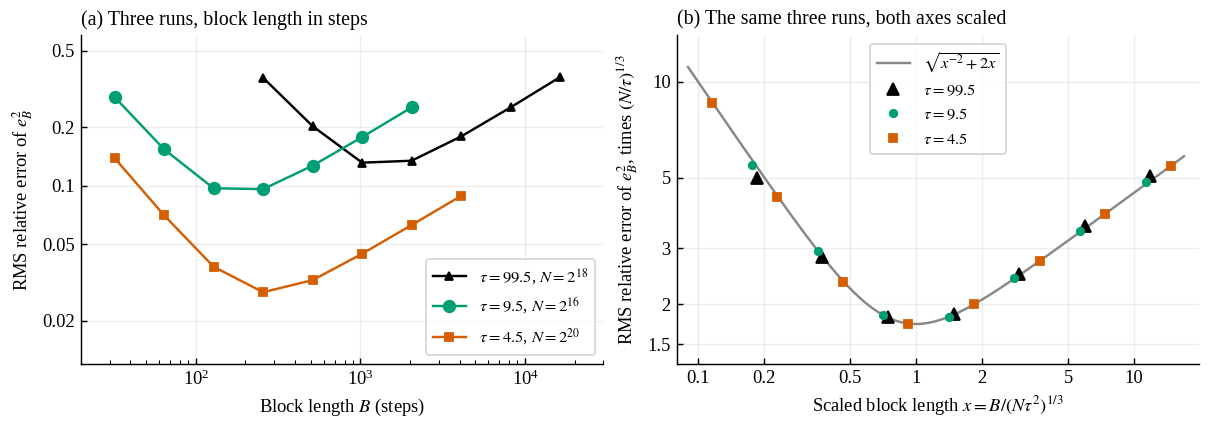

A stationary Gaussian series of $N$ steps has autocorrelation $\rho(t)$ with a single decay time, and $\tau=\tfrac12+\sum_{t\ge1}\rho(t)\gg1$. Cut it into blocks of length $B$ and let $e_B^2$ be the squared error of the mean, estimated as if the block means were independent. How accurate is $e_B^2$?

**Derivation.** Correlation across block boundaries gives $e_B^2$ a relative bias of $-\tau/B$ when $B\gg\tau$. With $N/B\gg1$ independent Gaussian block means, its relative variance is $2B/N$. The RMS relative error $R$ therefore obeys

$$R^2=\left(\frac{\tau}{B}\right)^2+\frac{2B}{N}.$$

Substituting $B=x(N\tau^2)^{1/3}$ makes both terms proportional to $(\tau/N)^{2/3}$:

$$R\left(\frac N\tau\right)^{1/3}=\sqrt{x^{-2}+2x}.$$

No parameter of the run remains on the right. $\square$

**Test.** The three separate valleys in (a) should fall on the grey curve in (b). The points combine the exact bias of an exponentially correlated process with the same independent-block variance, so the left arm is the real test. Follow it upwards to the leftmost black triangle, which sits visibly below the curve. There $B=256$, only $2.6\tau$. The bias formula assumes that correlations die out within a block; for this process the exact bias is smaller by a factor of about $1-e^{-B/\tau}\approx0.92$, which accounts for the drop.

**Use.** Take a run that is not drawn: $\tau=20$, $N=160\,000$, analysed with $B=2000$. Then

$$(N\tau^2)^{1/3}=400,\qquad x=5,\qquad (N/\tau)^{1/3}=20.$$

Read the height $h$ of the grey curve at $x=5$. The relative error of $e_B^2$ is $h/20$; the error bar is its square root, so its own relative uncertainty is about $h/40$, or 8%. Repeat the reading at the bottom of the valley: blocks five times shorter nearly halve that uncertainty, with no extra sampling.